\section{Response of a thermally coupled emitting pair}

\subsection{Model and lifetime formula}

Consider Eu$^{2+}$ in KMgF$_3$ with the metastable level $^6P_{7/2}$ (level 0) at an energy $D$ below an emitting level of the configuration $4f^65d$ (level 1). The energy $D$ is measured between the vibrational ground states of the two levels. The premises are weak excitation, no energy transfer between ions, equal vibrational partition functions in both levels, and exchange between the levels by one vibrational quantum of energy $D$.

Let $N_0$ and $N_1$ be the total populations of the levels, $k_0$ and $k_1>k_0>0$ their decay rates to the ground state, and $g=g_1/g_0$ the ratio of their degeneracies. A quantum of mean occupation $n=1/(e^{D/k_BT}-1)$ gives the transfer rates
\begin{equation}
w_\downarrow=k_{10}(n+1),\qquad w_\uparrow=g\,k_{10}\,n .
\label{eq:transfer}
\end{equation}
The factor $g$ arises because an ion in level 0 has $g_1$ final states, while an ion in level 1 has $g_0$. Since $n/(n+1)=e^{-D/k_BT}$, the ratio of the transfer rates is
\begin{equation}
r=\frac{w_\uparrow}{w_\downarrow}=g\,e^{-D/k_BT}.
\label{eq:r}
\end{equation}
After a short exciting pulse the populations obey
\begin{equation}
\dot N_0=-(k_0+w_\uparrow)N_0+w_\downarrow N_1,\qquad
\dot N_1=w_\uparrow N_0-(k_1+w_\downarrow)N_1 .
\label{eq:rates}
\end{equation}
If transfer keeps $N_1=rN_0$, the total $N=N_0+N_1$ decays as $\dot N=-(k_0N_0+k_1N_1)=-KN$, with
\begin{equation}
K=\frac1\tau=\frac{k_0+g\,k_1e^{-D/k_BT}}{1+g\,e^{-D/k_BT}}=\frac{k_0+r k_1}{1+r}.
\label{eq:K}
\end{equation}
For constant $k_0$, $k_1$, $g$ and $D$, this rate has the low-temperature plateau $k_0$ and the high-temperature plateau $(k_0+gk_1)/(1+g)$.

\subsection{Condition for fast equilibrium}

Write $a=k_0+w_\uparrow$ and $b=k_1+w_\downarrow$. Solutions of \eqref{eq:rates} proportional to $e^{-\lambda t}$ require
\begin{equation}
F(\lambda)=(\lambda-a)(\lambda-b)-w_\uparrow w_\downarrow=0,
\label{eq:F}
\end{equation}
and therefore
\begin{equation}
\lambda_\pm=\tfrac12\left[a+b\pm\sqrt{(b-a)^2+4w_\uparrow w_\downarrow}\,\right].
\label{eq:roots}
\end{equation}
At $T>0$, $F(a)=F(b)=-w_\uparrow w_\downarrow<0$, so $a$ and $b$ lie between the roots. Furthermore, $F(k_0)=w_\uparrow(k_1-k_0)>0$ and $k_0<a$, which gives $k_0<\lambda_-$. Finally, $F(k_1)=-w_\downarrow(k_1-k_0)<0$ gives $\lambda_-<k_1$.

Using $k_0w_\downarrow+k_1w_\uparrow=K(w_\uparrow+w_\downarrow)$ in \eqref{eq:F} yields
\begin{equation}
(w_\uparrow+w_\downarrow)(K-\lambda_-)=(\lambda_--k_0)(k_1-\lambda_-).
\label{eq:error}
\end{equation}
The right side is positive and smaller than $\lambda_-k_1$. Because $w_\uparrow+w_\downarrow>k_{10}$,
\begin{equation}
0<\frac{K-\lambda_-}{\lambda_-}<\frac{k_1}{k_{10}} .
\label{eq:criterion}
\end{equation}
Thus \eqref{eq:K} gives the slow decay rate when $k_{10}\gg k_1$, and \eqref{eq:criterion} bounds its relative error at every positive temperature.

\subsection{The question}

The reference state has temperature 300 K and zero pressure. Its assumed parameters are $D=$ 40 meV, $g=$ 2, $k_0=$ 200 s$^{-1}$, $k_1=$ 10⁶ s$^{-1}$ and $k_{10}=$ 10⁹ s$^{-1}$. The calculated lifetimes therefore belong to this model.

Starting from the reference state each time, make one of the following changes:
\begin{enumerate}
\item Cool the crystal to 100 K.
\item Apply a hydrostatic pressure of 1 GPa.
\item Halve the degeneracy ratio $g$.
\item Double the decay rate $k_1$.
\item Reduce the transfer constant $k_{10}$ to an assumed 10⁴ s$^{-1}$.
\end{enumerate}
In which direction does the lifetime change, and by what factor?

For the second change, let the bulk modulus $B$ be constant, so that $\ln(V/V_0)=-P/B$. Let the gap follow
\begin{equation}
D(P)=D+\Xi\ln\frac{V}{V_0}=D-\frac{\Xi P}{B},
\label{eq:pressure}
\end{equation}
with an assumed coefficient $\Xi=$ 0.5 eV and all other model parameters fixed. The compiled room-temperature value for KMgF$_3$ is $B=$ 75.1 GPa (Vaitheeswaran 2007).

\subsection{Prediction by reasoning}

The first three changes act on \eqref{eq:K} through $r$. Suppose that $r$ is multiplied by $s>1$. Direct subtraction gives
\begin{equation}
K(sr)-K(r)=\frac{(k_1-k_0)\,r(s-1)}{(1+r)(1+sr)}>0
\label{eq:lower}
\end{equation}
and
\begin{equation}
sK(r)-K(sr)=\frac{(s-1)\left\{k_0[1+r(s+1)]+s r^2k_1\right\}}{(1+r)(1+sr)}>0 .
\label{eq:upper}
\end{equation}
Hence
\begin{equation}
K(r)<K(sr)<sK(r).
\label{eq:bounds}
\end{equation}
A larger $r$ shortens the lifetime, but by a factor smaller than $s$. Read in reverse, dividing $r$ by $s$ lengthens the lifetime by a factor smaller than $s$.

\paragraph{Cooling.} A lower temperature reduces the Boltzmann factor. Fewer ions occupy the rapidly decaying level, and the lifetime grows. The growth factor is less than $\exp[(D/k_B)(1/T'-1/T)]$, where $T'$ is the lower temperature.

\paragraph{Compression.} With $\Xi>0$, pressure brings level 1 closer to level 0. Its population rises and the lifetime falls. The shortening factor is less than $\exp[\Xi P/(Bk_BT)]$.

\paragraph{Smaller degeneracy ratio.} Halving $g$ halves $r$. The lifetime grows by less than a factor of 2, because the total population is shared between both levels.

\paragraph{Faster upper-level decay.} Doubling $k_1$ leaves $r$ unchanged. The fraction of all decays that start from level 1 is
\begin{equation}
f_1=\frac{rk_1}{k_0+rk_1},
\label{eq:f1}
\end{equation}
and \eqref{eq:K} gives
\begin{equation}
\frac{K(2k_1)}{K(k_1)}=1+f_1 .
\label{eq:doublek1}
\end{equation}
The lifetime therefore falls by less than a factor of 2. The response approaches this factor when level 1 carries nearly all decays and disappears as $T\to0$, where $f_1\to0$.

\paragraph{Slower transfer.} Equation \eqref{eq:K} contains no $k_{10}$, but its premise $k_{10}\gg k_1$ is lost. An ion in level 0 must now wait for its transfer to level 1. From $\lambda_-<a$, the slow rate is less than $k_0+w_\uparrow$, so a small $w_\uparrow$ produces a long lifetime. Ions initially in level 1 can decay before they reach level 0, and the fast component then carries a larger share of the photons from level 1.

\subsection{Calculation for fast equilibrium}

In the reference state, \eqref{eq:r} gives $r=$ 0.426 and \eqref{eq:K} gives $\tau=$ 3.35 × 10⁻⁶ s. The pressure changes the gap by −6.66 meV. The results for the first four changes are as follows, with $\tau'$ the new lifetime.

\begin{center}
\begin{tabular}{llll}
\hline
Change & Bound on $\tau'/\tau$ & $\tau'$ (s) & $\tau'/\tau$\\
\hline
Cooling & below 22.1 & 5.23 × 10⁻⁵ & 15.63\\
Compression & above 0.773 & 2.81 × 10⁻⁶ & 0.8408\\
$g$ halved & below 2 & 5.69 × 10⁻⁶ & 1.701\\
$k_1$ doubled & above $1/2$ & 1.67 × 10⁻⁶ & 0.5001\\
\hline
\end{tabular}
\end{center}

All four signs and bounds agree with the reasoning. The largest value of $k_1/k_{10}$ in these cases is 0.00200, reached when $k_1$ is doubled. By \eqref{eq:criterion}, this number bounds the relative error made by using $K$ for $\lambda_-$.

The effect of doubling $k_1$ depends on the starting temperature. At 300 K the fraction in \eqref{eq:f1} is $f_1=$ 0.9995. If the same change is made at 30 K, then $f_1=$ 0.00190, and the lifetime is multiplied by 0.9981. The cold ion decays mainly from level 0, so a change in the decay rate of level 1 has little influence.

\subsection{Calculation for slow transfer}

For the fifth change both roots are needed. Equation \eqref{eq:F} gives
\begin{equation}
\lambda_+-b=a-\lambda_-=\frac{w_\uparrow w_\downarrow}{\lambda_+-a}.
\label{eq:shift}
\end{equation}
The numerator is of second order in $k_{10}$, and the denominator tends to $k_1-k_0$ as $k_{10}\to0$. At fixed temperature, therefore,
\begin{equation}
\lambda_+=k_1+k_{10}(n+1)+O(k_{10}^2),\qquad
\lambda_-=k_0+g k_{10}n+O(k_{10}^2).
\label{eq:slow}
\end{equation}
The first rate describes direct decay and downward transfer from level 1. The second describes direct decay and upward transfer from level 0.

Let the pulse populate level 1, with $N_1(0)=1$ and $N_0(0)=0$. The initial slope $\dot N_1(0)=-b$ fixes the amplitudes:
\begin{equation}
N_1(t)=A e^{-\lambda_+t}+(1-A)e^{-\lambda_-t},\qquad
A=\frac{\lambda_+-a}{\lambda_+-\lambda_-}.
\label{eq:N1}
\end{equation}
For a constant radiative rate of level 1, its emission is proportional to $N_1$. Integration over time gives the fast component's share of the photons emitted from level 1,
\begin{equation}
\phi=\frac{A/\lambda_+}{A/\lambda_++(1-A)/\lambda_-}
=\frac{A\lambda_-}{a}.
\label{eq:share}
\end{equation}
The last step uses $A\lambda_-+(1-A)\lambda_+=a$.

The roots and the photon share have these values:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Reference $k_{10}$ & Reduced $k_{10}$\\
\hline
$1/\lambda_+$ (s) & 5.52 × 10⁻¹⁰ & 9.87 × 10⁻⁷\\
$1/\lambda_-$ (s) & 3.35 × 10⁻⁶ & 1.81 × 10⁻⁴\\
$\phi$ & 3.87 × 10⁻⁴ & 0.988\\
\hline
\end{tabular}
\end{center}

The slow lifetime grows by a factor of 53.9. For the reduced $k_{10}$, the first-order expressions \eqref{eq:slow} give lifetimes of 9.87 × 10⁻⁷ s for the fast component and 1.78 × 10⁻⁴ s for the slow one.

The passage from slow transfer \eqref{eq:slow} to fast equilibrium \eqref{eq:K} appears when the slow lifetime $1/\lambda_-$ is plotted against $k_{10}$, with $T=$ 300 K, $D=$ 40 meV, $g=$ 2, $k_0=$ 200 s$^{-1}$ and $k_1=$ 10⁶ s$^{-1}$ held fixed. The full result follows the first-order expression at small $k_{10}$, bends away from it as $k_{10}$ approaches $k_1$, and settles on the constant value $1/K$ when $k_{10}\gg k_1$. It lies above both approximations, as $\lambda_-<a$ and $\lambda_-<K$ require.

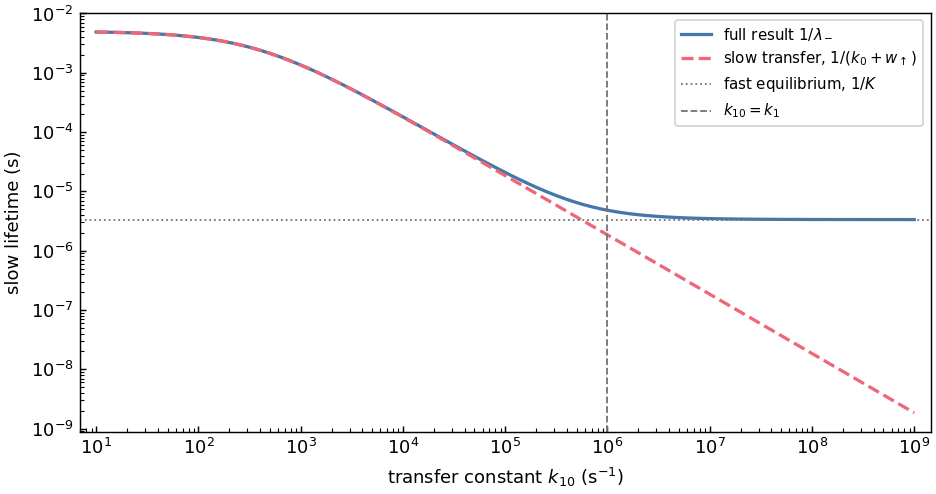

Slower transfer gives the fast component a larger photon share. With fast transfer, this component has the amplitude $A=$ 0.702, but it lasts for such a short time that it contributes little to the integrated emission. With slow transfer, most photons from level 1 leave before the ion reaches level 0. The remaining photons form a long tail, whose rate is set mainly by the return from level 0 to level 1.